Square-root rule for sharing thermal vias among tiers

When the vias carry all the heat between tiers, a limited area of thermal vias gives the lowest top-tier temperature if the via fraction at each interface is proportional to the square root of the heat flux crossing it. The derivation below gives this rule, the resulting temperature rise, the penalty for any other division, and the saving over uniform vias.

1. Premises and notation

The stack is in steady state and has M interfaces between its tiers, numbered from the top down. Each tier is an isothermal plane with uniformly spread power. The top and side faces are adiabatic, so all heat leaves through the bottom tier.

Fᵢ > 0 is the heat flux through interface i, in watts per unit of tier area. Since all heat flows down, Fᵢ is the sum of the powers per area of all tiers above interface i. The via layout does not alter it.

Every interface has thickness d. Straight vertical vias of conductivity k fill the fraction fᵢ > 0 of its area. In sections 2 to 5 the vias carry all the heat; section 6 restores conduction through the oxide. The conductivities do not depend on temperature, and contact resistances are left out.

The via budget is the fixed sum of the fractions:

f₁ + f₂ + … + f_M = S.

The quantity to be minimised is ΔT, the temperature of the top tier minus that of the bottom tier. The bottom tier's own temperature is set by the total power and the cooling path below it. With that path fixed, minimising ΔT also minimises the top-tier temperature.

2. The total rise

Fourier's law for the vias at interface i, referred to the whole tier area, reads

Fᵢ = k fᵢ ΔTᵢ/d.

The temperature drop at that interface is therefore ΔTᵢ = Fᵢ d/(k fᵢ). The interfaces are in series, so their drops add:

ΔT = (d/k) Σ Fᵢ/fᵢ.

All sums without stated limits run from i = 1 to M. Every drop is positive, so the top tier is the hottest.

3. Finding the best division

Move a small area fraction δ from interface j to interface i. The sum S is unchanged, and to first order in δ the rise changes by

(d/k) (Fⱼ/fⱼ² − Fᵢ/fᵢ²) δ.

At a minimum with all fractions positive, this change must vanish, because δ may have either sign. Hence Fᵢ/fᵢ² has the same value at every interface, which means that fᵢ is proportional to √Fᵢ. Define

P = Σ √Fᵢ.

The budget then fixes the constant of proportionality:

fᵢ* = S √Fᵢ/P.

These fractions must fit into the available area. The condition fᵢ* ≤ 1 at every interface is S √F_max ≤ P, where F_max is the largest flux.

4. Proof that this is the minimum

Vanishing first-order change alone does not establish a minimum. A comparison with an arbitrary division fᵢ of the same budget does.

From the formula for fᵢ*, Fᵢ = (P/S)² (fᵢ*)². Substitution into the total rise gives

ΔT = [d P²/(k S²)] Σ (fᵢ*)²/fᵢ.

Now write fᵢ* = fᵢ + (fᵢ* − fᵢ) and expand the square:

(fᵢ*)²/fᵢ = fᵢ + 2(fᵢ* − fᵢ) + (fᵢ* − fᵢ)²/fᵢ.

On summation the first term gives S. The second gives zero, because both divisions have the sum S. Therefore

ΔT = [d P²/(k S)] × [1 + (1/S) Σ (fᵢ − fᵢ*)²/fᵢ].

The last sum is never negative, and it is zero when, and only when, fᵢ = fᵢ* at every interface. The square-root division is thus the unique minimum, with

ΔT_min = d (Σ √Fᵢ)²/(k S).

The same identity gives the penalty for a departure from the rule: the relative excess rise is (1/S) Σ (fᵢ − fᵢ*)²/fᵢ. It is quadratic in the departures when these are small.

A case with two interfaces shows the rule at work. For fluxes in the ratio 1 : 4, the vias are divided in the ratio 1 : 2. The minimum is proportional to (1 + 2)² = 9, while equal fractions give 2 × (1 + 4) = 10. The rise falls by one tenth.

5. Saving over uniform vias

Uniform vias have fᵢ = S/M, and their rise is

ΔT_uni = d M Σ Fᵢ/(k S).

The relative saving from the square-root rule is

s = 1 − ΔT_min/ΔT_uni = 1 − (Σ √Fᵢ)²/(M Σ Fᵢ).

It depends on the ratios of the fluxes and on M, but not on d, k or S.

Let every tier now dissipate the same power per area q. There are i tiers above interface i, so Fᵢ = i q. With

A = √1 + √2 + … + √M and 1 + 2 + … + M = M(M + 1)/2,

the two rises and the saving become

ΔT_min = q d A²/(k S),

ΔT_uni = q d M²(M + 1)/(2 k S),

s = 1 − 2A²/[M²(M + 1)].

For many tiers, A can be enclosed between two integrals. Because √x increases, √i is at least the integral of √x from i − 1 to i. Adding these integrals gives A ≥ (2/3) M^(3/2). Likewise, √i is at most the integral from i to i + 1. Using this for i = 1 to M − 1 and keeping the last term √M separately gives A ≤ (2/3) M^(3/2) + √M. Together,

(2/3) M^(3/2) ≤ A ≤ (2/3) M^(3/2) + √M.

Division by M^(3/2) shows that A/M^(3/2) tends to 2/3, so A²/M³ tends to 4/9. Since M²(M + 1)/M³ tends to 1,

s → 1 − 2 × 4/9 = 1/9.

The saving can also be taken as via area. Both rises vary as 1/S, so the square-root division reaches the rise of the uniform layout with the smaller budget (1 − s)S.

6. Restoring the oxide

Let oxide of conductivity k_o < k fill the area between the vias. Vias and oxide connect the same two isothermal planes, so their conductances add. The effective conductivity of interface i is

gᵢ = k fᵢ + k_o(1 − fᵢ) = k_o + (k − k_o) fᵢ,

and the total rise is ΔT = d Σ Fᵢ/gᵢ. A fixed via budget also fixes the sum of the gᵢ:

G = Σ gᵢ = M k_o + (k − k_o) S.

This is the problem of section 4 with gᵢ in place of fᵢ, G in place of S, and the factor 1/k absent. Its solution is

gᵢ* = G √Fᵢ/P, ΔT_min = d P²/G,

and the corresponding via fractions are

fᵢ = (G √Fᵢ/P − k_o)/(k − k_o).

The solution applies when all these fractions lie between 0 and 1. Uniform vias have gᵢ = G/M and the rise d M Σ Fᵢ/G. The ratio of the two rises is the same as before. The oxide therefore lowers both rises by the same factor and leaves the relative saving s unchanged.

7. Illustration: copper pillars through oxide in ten monolithic tiers

Ten tiers have nine interfaces, so M = 9. Each tier dissipates q = 50 W/cm², each interface is d = 2000 nm thick, and the via fractions add up to S = 0.45. The mean fraction is thus 5.0 %. The copper pillars are represented by an assumed conductivity k = 300 W/(m K), and the oxide by an assumed k_o = 1 W/(m K). The temperatures below are results of this model.

The sum of the square roots is A = 19.31. With the vias carrying all the heat, the rule fᵢ* = S√i/A gives these fractions and temperature drops, with the drop for uniform vias in the last place:

Interface 1 (top): 2.33 %, 0.143 K; uniform 0.0667 K
Interface 2: 3.30 %, 0.202 K; uniform 0.133 K
Interface 3: 4.04 %, 0.248 K; uniform 0.200 K
Interface 4: 4.66 %, 0.286 K; uniform 0.267 K
Interface 5: 5.21 %, 0.320 K; uniform 0.333 K
Interface 6: 5.71 %, 0.350 K; uniform 0.400 K
Interface 7: 6.17 %, 0.378 K; uniform 0.467 K
Interface 8: 6.59 %, 0.404 K; uniform 0.533 K
Interface 9 (bottom): 6.99 %, 0.429 K; uniform 0.600 K

An interface receives more than the mean fraction when √i > A/M = 2.15. Interfaces 1 to 4 therefore give up via area, and interfaces 5 to 9 gain it. The bottom interface carries nine times the flux of the top one and receives three times its via area.

The total rise is 2.76 K with the square-root division and 3 K with uniform vias. The saving is s = 7.97 %, below the many-tier limit of 1/9.

The exponent p in the division fᵢ ∝ Fᵢᵖ runs from 0 (uniform vias) to 1 (vias in proportion to the flux) in the plot of the total rise ΔT, with the vias carrying all the heat and M = 9, q = 50 W/cm², d = 2000 nm, S = 0.45 and k = 300 W/(m K) held fixed. The rise is lowest at p = 1/2, the square-root rule, and changes little close to it. Vias in proportion to the flux do no better than uniform ones: both ends of the curve lie at 3 K.

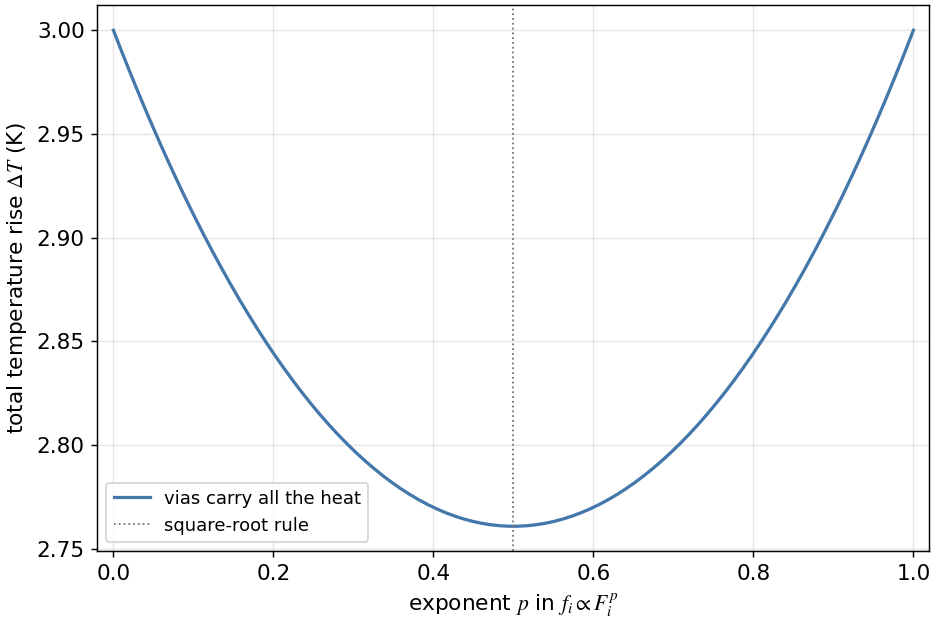

With the oxide restored, the optimum fractions run from 2.15 % at the top interface to 7.13 % at the bottom one. All lie between 0 and 1, as section 6 requires. The minimum rise becomes 2.60 K, against 2.82 K for uniform vias, and the relative saving is again 7.97 %.

If the simpler fractions fᵢ* from the list are kept while the oxide conducts, the rise exceeds this minimum by 0.046 %. In this model the plain square-root rule thus captures nearly all of the available saving: the rise falls from 2.82 K to 2.60 K without any additional via area.